# What is the peak junction temperature of a SiC diode under repetitive power pulses?

## Question

I am working on a SiC diode in a 50 Hz rectifier, and I want to approximate its loss by square pulses of power $P$, width $t_p$ and period $T_p$. The junction-to-case transient thermal impedance is given as a sum of exponentials,

$$Z_{\rm th}(t)=\sum_i R_i\left(1-e^{-t/\tau_i}\right).$$

Multiplying the average power by the thermal resistance leaves out the ripple, and $P\,Z_{\rm th}(t_p)$ leaves out the heat remaining from earlier pulses. How do I derive the peak temperature that the junction reaches after many pulses? May I add the peaks of the separate terms although their time constants differ? And how should I choose $P$ and $t_p$ when the current is really a half sine?

## Answer

Under the premises below, the peak rise of the junction above the case in the periodic steady state is

$$\theta_{\rm pk}=P\sum_i R_i\,\frac{1-e^{-t_p/\tau_i}}{1-e^{-T_p/\tau_i}}.$$

The separate peaks add because every term has its maximum at the same instant, the end of a pulse. If you give the square pulse the same peak power and the same energy as the half-sine loss, the formula is an upper bound on the rise that this loss produces.

### Premises and notation

1. **Reference temperature.** The junction is described by one temperature $T_j(t)$, and the case is held at a constant temperature $T_c$. The rise is $\theta=T_j-T_c$. Before $t=0$ there is no power and $\theta=0$.

2. **Linearity and time invariance.** The thermal properties depend neither on temperature nor on time, and the spatial distribution of the heat source is fixed. Responses to different power inputs therefore superpose, also in the limit in which a staircase approximates a piecewise continuous power.

3. **Step response.** A constant power $P$ switched on at $t=0$ gives $\theta=P\,Z_{\rm th}(t)$ for $t\ge0$, with
$$Z_{\rm th}(t)=\sum_{i=1}^{N}R_i\left(1-e^{-t/\tau_i}\right),\qquad R_i>0,\quad \tau_i>0. \tag{1}$$
This is the Foster form, with a finite number $N$ of terms. Its long-time limit is the thermal resistance $R_{\rm th}=\sum_i R_i$.

4. **Prescribed power.** The dissipated power $p(t)$ does not depend on $T_j$. For the square train, pulse number $n=1,2,\dots$ starts at $t=(n-1)T_p$, has height $P>0$ and lasts for $t_p$, with $0<t_p<T_p$. Between pulses $p=0$. The duty factor is $D=t_p/T_p$.

The symbol $T_p$ is a time, whereas $T_j$ and $T_c$ are temperatures.

### 1. From the step response to first-order equations

Take a power made of steps $\Delta p_k$ at times $s_k\ge0$. By premises 2 and 3,

$$\theta(t)=\sum_{s_k\le t}\Delta p_k\,Z_{\rm th}(t-s_k).$$

Since $Z_{\rm th}(0)=0$, each factor can be written as $Z_{\rm th}(t-s_k)=\int_{s_k}^{t}Z_{\rm th}'(t-s)\,ds$, where the prime denotes the derivative. Exchange the sum and the integral. The steps that have occurred up to time $s$ add up to $p(s)$, so

$$\theta(t)=\int_0^t Z_{\rm th}'(t-s)\,p(s)\,ds,\qquad Z_{\rm th}'(t)=\sum_i\frac{R_i}{\tau_i}e^{-t/\tau_i}. \tag{2}$$

By premise 2 this extends to any piecewise continuous power. The rise thus splits into $N$ terms,

$$\theta=\sum_i\theta_i,\qquad \theta_i(t)=\frac{R_i}{\tau_i}\int_0^t e^{-(t-s)/\tau_i}\,p(s)\,ds.$$

Differentiating $\theta_i$ gives $R_i\,p(t)/\tau_i$ from the upper limit and $-\theta_i/\tau_i$ from the exponential. Hence

$$\tau_i\frac{d\theta_i}{dt}+\theta_i=R_i\,p(t),\qquad \theta_i(0)=0. \tag{3}$$

These equations are uncoupled. Each $\theta_i$ is an integral of a bounded function, so it is continuous even where the power jumps. On an interval that starts at $t_0$ and on which the power has the constant value $p_0$, the solution of (3) is

$$\theta_i(t_0+u)=R_i\,p_0+\left[\theta_i(t_0)-R_i\,p_0\right]e^{-u/\tau_i}. \tag{4}$$

### 2. From one pulse to the next

Define the decay factors for a pulse, a pause and a whole period:

$$a_i=e^{-t_p/\tau_i},\qquad b_i=e^{-(T_p-t_p)/\tau_i},\qquad q_i=a_ib_i=e^{-T_p/\tau_i}.$$

All three lie strictly between 0 and 1. Let $M_{i,n}$ be the value of $\theta_i$ at the end of pulse $n$, and put $M_{i,0}=0$ to represent the cold start.

During the pause after pulse $n$, equation (4) with $p_0=0$ reduces $M_{i,n}$ to $b_iM_{i,n}$. By continuity this is the starting value for the next pulse. Equation (4) with $p_0=P$ and $u=t_p$ then gives

$$M_{i,n+1}=PR_i+\left(b_iM_{i,n}-PR_i\right)a_i=q_iM_{i,n}+PR_i(1-a_i). \tag{5}$$

The first term on the right is what remains of the previous value after one period, and the second is the contribution of the new pulse. Iterating from $M_{i,0}=0$ produces a geometric sum:

$$M_{i,n}=PR_i(1-a_i)\left(1+q_i+\dots+q_i^{\,n-1}\right)=PR_i\,\frac{1-a_i}{1-q_i}\left(1-q_i^{\,n}\right). \tag{6}$$

Because $0<q_i<1$, this sequence increases and converges to

$$M_i=PR_if_i,\qquad f_i=\frac{1-a_i}{1-q_i}. \tag{7}$$

Setting $M_{i,n+1}=M_{i,n}$ in (5) gives the same value, so $M_i$ is the unique value that repeats from period to period. The corresponding value at the start of a pulse is $m_i=b_iM_i$.

### 3. Why the separate peaks add

The maximum of a sum equals the sum of the maxima if all terms peak together, so we need the waveform over a whole period. Let $u$ be the time since the start of a pulse, and mark the periodic steady state with a superscript $\infty$. From (4),

$$\theta_i^\infty(u)=\begin{cases}PR_i-(PR_i-m_i)\,e^{-u/\tau_i}, & 0\le u\le t_p,\\ M_i\,e^{-(u-t_p)/\tau_i}, & t_p\le u\le T_p.\end{cases} \tag{8}$$

Since $q_i<a_i<1$, we have $0<f_i<1$. Together with $R_i>0$ this gives

$$0<m_i<M_i<PR_i.$$

In the first line of (8) the bracket $PR_i-m_i$ is therefore positive, and $\theta_i^\infty$ rises throughout the pulse. In the second line $M_i$ is positive, and $\theta_i^\infty$ falls throughout the pause. This holds for every $i$, whatever its time constant. The sum consequently has its maximum at $u=t_p$, where it equals $\sum_iM_i$:

$$\boxed{\;\theta_{\rm pk}=T_{j,\rm pk}-T_c=P\sum_{i=1}^{N}R_i\,\frac{1-e^{-t_p/\tau_i}}{1-e^{-T_p/\tau_i}}\;} \tag{9}$$

By the same argument the minimum lies at the start of a pulse and equals $\theta_{\min}=\sum_i m_i$. The temperature swing in each period is

$$\theta_{\rm pk}-\theta_{\min}=P\sum_iR_i\,\frac{(1-a_i)(1-b_i)}{1-q_i}. \tag{10}$$

The start-up does not overshoot (9). The difference between the actual $\theta_i$ and the periodic solution obeys (3) with zero on the right, and it equals $-m_i$ at $t=0$. Therefore

$$\theta(t)=\theta^\infty(t)-\sum_i m_i\,e^{-t/\tau_i}<\theta^\infty(t)\le\theta_{\rm pk}.$$

The junction approaches the periodic state from below, and (9) is the least upper bound of the rise over the whole pulse train.

### 4. Bounds and limiting cases

Average (3) over one period of the steady state. The derivative averages to zero because $\theta_i^\infty$ returns to its starting value, and the power averages to $DP$. The mean of term $i$ is thus $DPR_i$, and the mean rise is

$$\bar\theta=DPR_{\rm th}.$$

A continuous function that is not constant has its mean strictly between its extremes, so $m_i<DPR_i<M_i$. The right-hand inequality, summed over $i$, gives $\theta_{\rm pk}>DPR_{\rm th}$. Also $f_i>1-a_i$, because the denominator in (7) is less than 1, which gives $\theta_{\rm pk}>P\,Z_{\rm th}(t_p)$. Both estimates in your question therefore lie below the peak.

For an upper bound, evaluate the first line of (8) at $u=t_p$ and use $m_i<DPR_i$:

$$M_i=PR_i(1-a_i)+a_im_i<PR_i\left[D+(1-D)(1-a_i)\right].$$

Summing over $i$ and collecting the three results,

$$\max\left[DR_{\rm th},\,Z_{\rm th}(t_p)\right]<\frac{\theta_{\rm pk}}{P}<DR_{\rm th}+(1-D)\,Z_{\rm th}(t_p). \tag{11}$$

The limits of (9) follow from the factors $f_i$. For $T_p\to\infty$ at fixed $t_p$, every $q_i\to0$ and the single-pulse value $P\,Z_{\rm th}(t_p)$ is recovered. For $t_p\to T_p$, every $f_i\to1$ and the rise is the continuous-power value $PR_{\rm th}$.

To see the role of the time constants, write $x_i=T_p/\tau_i$, so that $f_i=(1-e^{-Dx_i})/(1-e^{-x_i})$. For a fast term, $x_i\to\infty$ at fixed $D$ and $f_i\to1$: it responds to the full pulse power. For a slow term, expand numerator and denominator in $x_i$:

$$f_i=\frac{Dx_i\left(1-\tfrac12Dx_i+\dots\right)}{x_i\left(1-\tfrac12x_i+\dots\right)}=D\left[1+\tfrac12(1-D)\,x_i+O(x_i^2)\right]. \tag{12}$$

To leading order a slow term responds to the average power.

### 5. Which square pulse should replace another waveform?

Keep premises 1 to 3, and let $p(t)$ be any prescribed, piecewise continuous power of period $T_p$ with $0\le p\le P$. Let its energy per period be $E$, with $0<E<PT_p$.

Change the integration variable in (2) to the delay, so that the integrand is $Z_{\rm th}'(s)\,p(t-s)$, and extend the upper limit from $t$ to infinity with $p$ continued periodically. The added part is non-negative and at most $P\sum_iR_ie^{-t/\tau_i}$, which tends to zero. The extended integral is thus the periodic steady state, again approached from below. Cut the range of integration into periods. The factor $p(t-s)$ is the same in each of them, so

$$\theta^\infty(t)=\int_0^{T_p}K(s)\,p(t-s)\,ds,$$

where another geometric series gives

$$K(s)=\sum_{k=0}^{\infty}Z_{\rm th}'(s+kT_p)=\sum_i\frac{R_i}{\tau_i}\,\frac{e^{-s/\tau_i}}{1-q_i}. \tag{13}$$

Integrating term by term shows that $P\int_0^{t_p}K(s)\,ds=P\sum_iR_if_i$, which is (9) obtained by a second route.

Now choose the square pulse of height $P$ that has the same energy,

$$t_p=E/P. \tag{14}$$

At any time $t$, the difference between its peak and the rise under the given waveform is

$$\theta_{\rm pk}-\theta^\infty(t)=\int_0^{t_p}K(s)\left[P-p(t-s)\right]ds-\int_{t_p}^{T_p}K(s)\,p(t-s)\,ds.$$

Because all $R_i$ are positive, $K$ is a decreasing function. In the first integral $K(s)\ge K(t_p)$ and the bracket is non-negative. In the second, $K(s)\le K(t_p)$ and the power is non-negative. Replacing $K(s)$ by $K(t_p)$ in both cannot increase the right-hand side, so

$$\theta_{\rm pk}-\theta^\infty(t)\ge K(t_p)\left[Pt_p-E\right]=0. \tag{15}$$

Among all periodic powers with the given period, ceiling $P$ and energy $E$, the square pulse produces the highest peak temperature.

### 6. The rectifier diode

Put $\varphi=\omega t$ with $\omega=2\pi/T_p$. Let the diode carry the current $I=\hat I\sin\varphi$ for $0\le\varphi\le\pi$ and block for the rest of the period. Model its forward voltage as $V_0+rI$, with positive $V_0$ and $r$ independent of temperature, and set leakage and switching losses to zero. During conduction the loss is

$$p=A\sin\varphi+B\sin^2\varphi,\qquad A=V_0\hat I,\quad B=r\hat I^{\,2}.$$

Its maximum is $A+B$, at $\varphi=\pi/2$. The integrals of $\sin\varphi$ and $\sin^2\varphi$ from 0 to $\pi$ are $2$ and $\pi/2$, so $E=T_p\,(A/\pi+B/4)$. The square pulse of (14) has

$$P=A+B,\qquad D=\frac{t_p}{T_p}=\frac{A/\pi+B/4}{A+B}. \tag{16}$$

This duty factor is a weighted mean of $1/\pi$ and $1/4$. The equivalent pulse is thus shorter than the half period during which the diode conducts.

To find the margin in the bound (15), solve (3) for the half-sine loss itself. With $w_i=\omega\tau_i$, the equation becomes $w_i\,d\theta_i/d\varphi+\theta_i=R_i\,p$. Writing $\sin^2\varphi=\tfrac12(1-\cos2\varphi)$ and matching the sine and cosine terms gives the particular solution $R_ig_i$, where

$$g_i(\varphi)=A\,\frac{\sin\varphi-w_i\cos\varphi}{1+w_i^2}+\frac B2\left[1-\frac{\cos2\varphi+2w_i\sin2\varphi}{1+4w_i^2}\right].$$

Add the homogeneous solution $R_iC_ie^{-\varphi/w_i}$. During the blocking half period each term decays by the factor $e^{-\pi/w_i}$, so periodicity requires $\theta_i(0)=e^{-\pi/w_i}\,\theta_i(\pi)$. This fixes $C_i$, and for $0\le\varphi\le\pi$

$$\theta^\infty(\varphi)=\sum_iR_i\left[g_i(\varphi)+C_ie^{-\varphi/w_i}\right],\qquad C_i=\frac{e^{-\pi/w_i}g_i(\pi)-g_i(0)}{1-e^{-2\pi/w_i}}. \tag{17}$$

The temperature falls while the diode blocks, so its maximum is the maximum of (17) over the conduction interval.

### 7. Numerical illustration

Take a line frequency of 50 Hz, so that $T_p$ is 20 ms, a peak current of 60 A and a case temperature of 350 K. For a model SiC diode, assume a threshold voltage $V_0$ of 0.9 V, a slope resistance $r$ of 0.02 Ω, and the four pairs $R_i$, $\tau_i$ in the table below. All results that follow belong to this model.

The two loss amplitudes are $A$ = 54 W and $B$ = 72 W. Equation (16) gives $P$ = 126 W and $D$ = 0.279. The pulse width is then 5.59 ms and the energy per period is 0.704 J. The last three columns follow from (7) and $m_i=b_iM_i$.

| $i$ | $R_i$ (K/W), assumed | $\tau_i$ (ms), assumed | $f_i$ | $M_i$ (K) | $m_i$ (K) |
|---|---|---|---|---|---|
| 1 | 0.05 | 0.2 | 1.0000 | 6.30 | 0 |
| 2 | 0.15 | 2 | 0.9388 | 17.74 | 0.01 |
| 3 | 0.3 | 15 | 0.4222 | 15.96 | 6.10 |
| 4 | 0.2 | 150 | 0.2928 | 7.38 | 6.70 |

The fastest term responds to the full pulse power. For the slowest, the first-order expansion (12) gives 0.2927, to be compared with $f_4$ in the table.

Adding the $M_i$ gives the steady peak rise (9), $\theta_{\rm pk}$ = 47.4 K. The minimum rise is 12.8 K, and the swing (10) in each line period is 34.6 K. From a cold start, (6) gives 36.7 K at the end of the first pulse and 45.4 K at the end of the tenth.

With $R_{\rm th}$ = 0.700 K/W, the average-power estimate is 24.6 K, and the single-pulse estimate is the 36.7 K just found. Both lie below the peak, while the upper bound in (11), 51.1 K, lies above it.

Each simple estimate approaches the peak in only one limit: the single-pulse value when the pulses repeat slowly, and the average-power value when they repeat quickly. The plot shows both, together with the peak (9) and the upper bound in (11), against the repetition frequency $1/T_p$, with $P$ = 126 W and $D$ = 0.279 held fixed. The line frequency of 50 Hz lies between the two limits, where both estimates fall well short of the peak and the upper bound is closer than either.

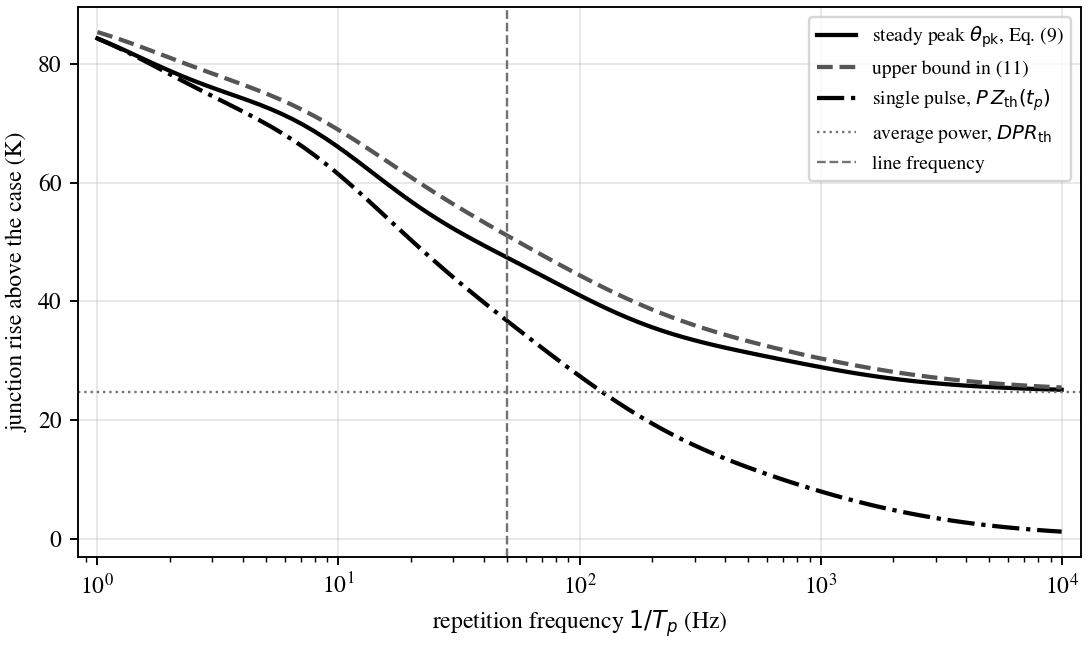

Maximising (17) numerically for the half-sine loss gives a rise of 42.0 K, reached 6.57 ms after conduction begins. The square pulse overestimates this by 5.4 K, in the direction required by (15). The steady peak junction temperature of the model diode is therefore 392.0 K under the half-sine loss, and **397.4 K** in the square-pulse approximation.